# Clamped bit-line voltage sensing: trip current and sense-node gain

**Claim.** A bit line of capacitance $C_{BL}$ is precharged through a clamp transistor with gate voltage $V_1$, discharged by a cell current $I$ for a time $t$, and evaluated with clamp gate voltage $V_2<V_1$. The sense node, of capacitance $C_{SO}$, starts to fall when $I$ exceeds

$$I_{trip}=\frac{C_{BL}(V_1-V_2)}{t}.$$

If the bit line has dropped by a further $\delta V$ beyond this trip point, the sense node falls by $(C_{BL}/C_{SO})\,\delta V$, until the two nodes meet.

## Circuit and conventions

The clamp is an n-channel transistor between the bit line (voltage $V_{BL}$, source side) and the sense node (voltage $V_{SO}$, drain side). Its threshold $V_T$ is the same in every step. All voltages are measured from ground, and $I>0$ discharges the bit line. I use four steps:

1. **Precharge.** The clamp gate is at $V_1$, a supply holds the sense node at $V_P>V_1-V_T$, and the cell string is off. The bit line starts at ground.
2. **Discharge.** The clamp gate is grounded and the supply is disconnected from the sense node. The string draws a constant $I$ for a time $t$, with $It/C_{BL}<V_1-V_T$, so the bit line stays above ground.
3. **String off.** The cell current is stopped.
4. **Evaluation.** The clamp gate is raised to $V_2$, with $V_2>V_T$. The sense node floats.

I write $V_c=V_2-V_T$ for the bit-line voltage at which the clamp turns off during evaluation.

For numbers I take a model 3D NAND bit line with $C_{BL}$ = 1.5 pF and $C_{SO}$ = 20 fF. The conditions are $V_1$ = 1.2 V, $V_2$ = 1.1 V, $V_P$ = 2.0 V and $t$ = 5 µs, with an assumed threshold $V_T$ = 0.6 V. This puts $V_c$ at 0.500 V.

## Route A: charge balance between end states

Here I don't ask how fast the clamp conducts, but where it stops.

**Trip point.** During precharge the clamp conducts as long as its gate-source voltage exceeds $V_T$. The sense node is held above $V_1-V_T$, so conduction ends at

$$V_{BL}=V_1-V_T.$$

The string then removes the charge $It$. Before evaluation the bit line is at

$$V_{BL}=V_1-V_T-\frac{It}{C_{BL}}.$$

With its gate at $V_2$, the clamp conducts if this voltage is below $V_c$. I define the extra drop as

$$\delta V=V_c-V_{BL}=\frac{It}{C_{BL}}-(V_1-V_2).$$

The threshold has cancelled. Conduction requires $\delta V>0$, so the boundary $\delta V=0$ gives $I_{trip}=C_{BL}(V_1-V_2)/t$.

**Sense-node drop.** For $\delta V>0$, let a charge $q$ pass from the sense node to the bit line:

$$V_{BL}=V_c-\delta V+\frac{q}{C_{BL}},\qquad V_{SO}=V_P-\frac{q}{C_{SO}}.$$

The transfer can stop in two ways. Either the bit line reaches $V_c$ and the clamp turns off, or the nodes equalise and no drain-source voltage is left. The corresponding charges are

$$q_1=C_{BL}\,\delta V,\qquad q_2=\frac{C_{BL}C_{SO}}{C_{BL}+C_{SO}}\,(V_P-V_c+\delta V).$$

The smaller one decides. The condition $q_1\le q_2$ reduces to

$$\delta V\le\delta V^*=\frac{C_{SO}}{C_{BL}}(V_P-V_c).$$

In this range $q=q_1$, and

$$V_{SO}=V_P-\frac{C_{BL}}{C_{SO}}\,\delta V.$$

For $\delta V>\delta V^*$, I insert $q_2$ and collect terms:

$$V_{SO}=V_{BL}=V_c-\frac{C_{BL}}{C_{BL}+C_{SO}}(\delta V-\delta V^*).$$

The two expressions join at $V_{SO}=V_c$. Past that point the magnitude of the slope falls from $C_{BL}/C_{SO}$ to a value below 1.

## Route B: integrating the clamp current in time

Now I start from a transistor law and follow the voltages. Let $u$ be the gate-source voltage minus $V_T$. For $u>0$ I take the square law with constant $k$: the saturation current is $ku^2/2$. For $u\le0$ the current is zero.

**Precharge.** Here $u=V_1-V_T-V_{BL}$, with initial value $u_0=V_1-V_T$. The node equation is

$$C_{BL}\frac{du}{ds}=-\frac{k}{2}u^2,\qquad u(s)=\frac{u_0}{1+ku_0s/(2C_{BL})}.$$

A precharge of duration $t_p$ leaves a shortfall $x=u(t_p)$, which tends to zero for long $t_p$.

**Discharge.** Integrating $C_{BL}\,dV_{BL}/ds=-I$ over $t$ gives the overdrive at the start of evaluation:

$$u(0)=V_2-V_T-V_{BL}=\frac{It}{C_{BL}}+x-(V_1-V_2).$$

Current flows in the clamp if $u(0)>0$. The onset is therefore at

$$I=\frac{C_{BL}(V_1-V_2-x)}{t}\;\longrightarrow\;\frac{C_{BL}(V_1-V_2)}{t}\qquad(x\to0).$$

**Evaluation in saturation.** Set $u(0)=\delta V>0$ and restart the clock. The same differential equation gives

$$u(s)=\frac{\delta V}{1+s/\tau},\qquad \tau=\frac{2C_{BL}}{k\,\delta V}.$$

The same current discharges the sense node, so its drop is

$$V_P-V_{SO}(s)=\frac{1}{C_{SO}}\int_0^s\frac{k}{2}u^2\,ds'=\frac{C_{BL}}{C_{SO}}\,\delta V\,\frac{s}{s+\tau}.$$

For $s\to\infty$ this becomes $(C_{BL}/C_{SO})\,\delta V$. The constant $k$ sets the speed and drops out of the final value. Saturation requires $V_{SO}\ge V_c$, which holds throughout if $(C_{BL}/C_{SO})\,\delta V\le V_P-V_c$.

**Evaluation up to equalisation.** If $\delta V$ is larger, $V_{SO}$ reaches $V_c$ at a finite time, when $u=u_1=\delta V-(C_{SO}/C_{BL})(V_P-V_c)>0$. From there the transistor is in its triode range. With $w=V_c-V_{SO}$, the drain-source voltage is $u-w$ and the square-law current becomes

$$i=k\left[u(u-w)-\tfrac12(u-w)^2\right]=\frac{k}{2}(u^2-w^2).$$

The node equations $C_{BL}\,du/ds=-i$ and $C_{SO}\,dw/ds=i$ give $u=u_1-rw$ with $r=C_{SO}/C_{BL}$. Hence

$$C_{SO}\frac{dw}{ds}=\frac{k}{2}\left[u_1-(1+r)w\right]\left[u_1+(1-r)w\right].$$

Counting $s$ from the entry into the triode range, where $w=0$, separation of variables yields

$$w(s)=u_1\frac{E-1}{(1-r)+(1+r)E},\qquad E=e^{ku_1s/C_{SO}}.$$

As $s\to\infty$, $w\to u_1/(1+r)$, and $u=u_1-rw$ tends to the same value. The nodes have equalised at

$$V_{SO}=V_{BL}=V_c-\frac{C_{BL}}{C_{BL}+C_{SO}}\,u_1.$$

## Numbers for the model bit line

| Quantity | Value |
|---|---|
| Trip current $I_{trip}$ | 30 nA |
| Gain $C_{BL}/C_{SO}$ | 75 |
| Extra drop at which the nodes meet, $\delta V^*$ | 20 mV |
| Final $V_{SO}$ for $\delta V$ = 10 mV | 1.25 V |
| Final $V_{SO}$ for $\delta V$ = 30 mV | 0.490 V |

For finite times I use an assumed $k$ = 1 mA/V². A precharge of 10 µs leaves $x$ = 0.300 mV and puts the onset at 29.9 nA. With full precharge and $\delta V$ = 10 mV, $\tau$ is 0.300 µs. After 3 µs of evaluation the sense node has fallen by 0.682 V, against a final 0.750 V.

**From current to sense node.** Substituting $\delta V=(I-I_{trip})t/C_{BL}$ into the high-gain result gives

$$V_P-V_{SO}=\frac{(I-I_{trip})\,t}{C_{SO}}.$$

The bit-line capacitance sets the trip current but cancels from the response to excess current. That response is 0.250 V per nA here.

A latch that switches at $V_{SO}=V_L$, with $V_c\le V_L<V_P$, therefore needs a current above the onset:

$$I_L=I_{trip}+\frac{C_{SO}(V_P-V_L)}{t}.$$

For an assumed $V_L$ = 1.0 V, $I_L$ is 34 nA. So I keep the two apart: $I_{trip}$ marks where the clamp begins to conduct, and $I_L$ marks where the latch changes its decision.

The sense node stays at $V_P$ up to $I_{trip}$, then falls steeply through $V_L$ at $I_L$ until it meets the bit line at 36 nA. Plotted are the final voltages of both nodes against the cell current, after full precharge and evaluation, with $t$ = 5 µs and the capacitances and voltages of the model bit line held fixed.

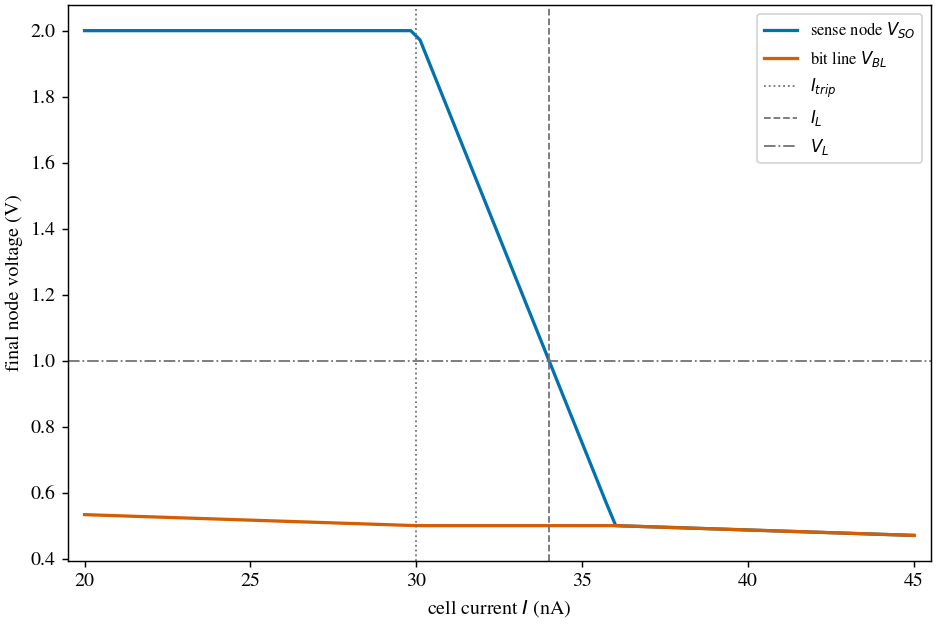

## What each route assumes

**Both routes** take:

- lumped, constant capacitances and Kirchhoff's current law;
- one threshold $V_T$ for precharge and evaluation;
- a constant cell current during $t$ and none during precharge or evaluation;
- no leakage, and no charge coupled in from the clamp gate or neighbouring lines.

**Route A** also assumes that the clamp conducts whenever its gate-source voltage exceeds $V_T$ and a drain-source voltage remains, and that it is otherwise off. Precharge and evaluation both run to their end states. No current-voltage formula enters.

**Route B** also assumes the square law, with one constant $k$ in saturation and triode operation. It does not presuppose the end states: they follow as long-time limits. In return for the more specific device law, it gives the precharge shortfall and the sense-node drop at finite time.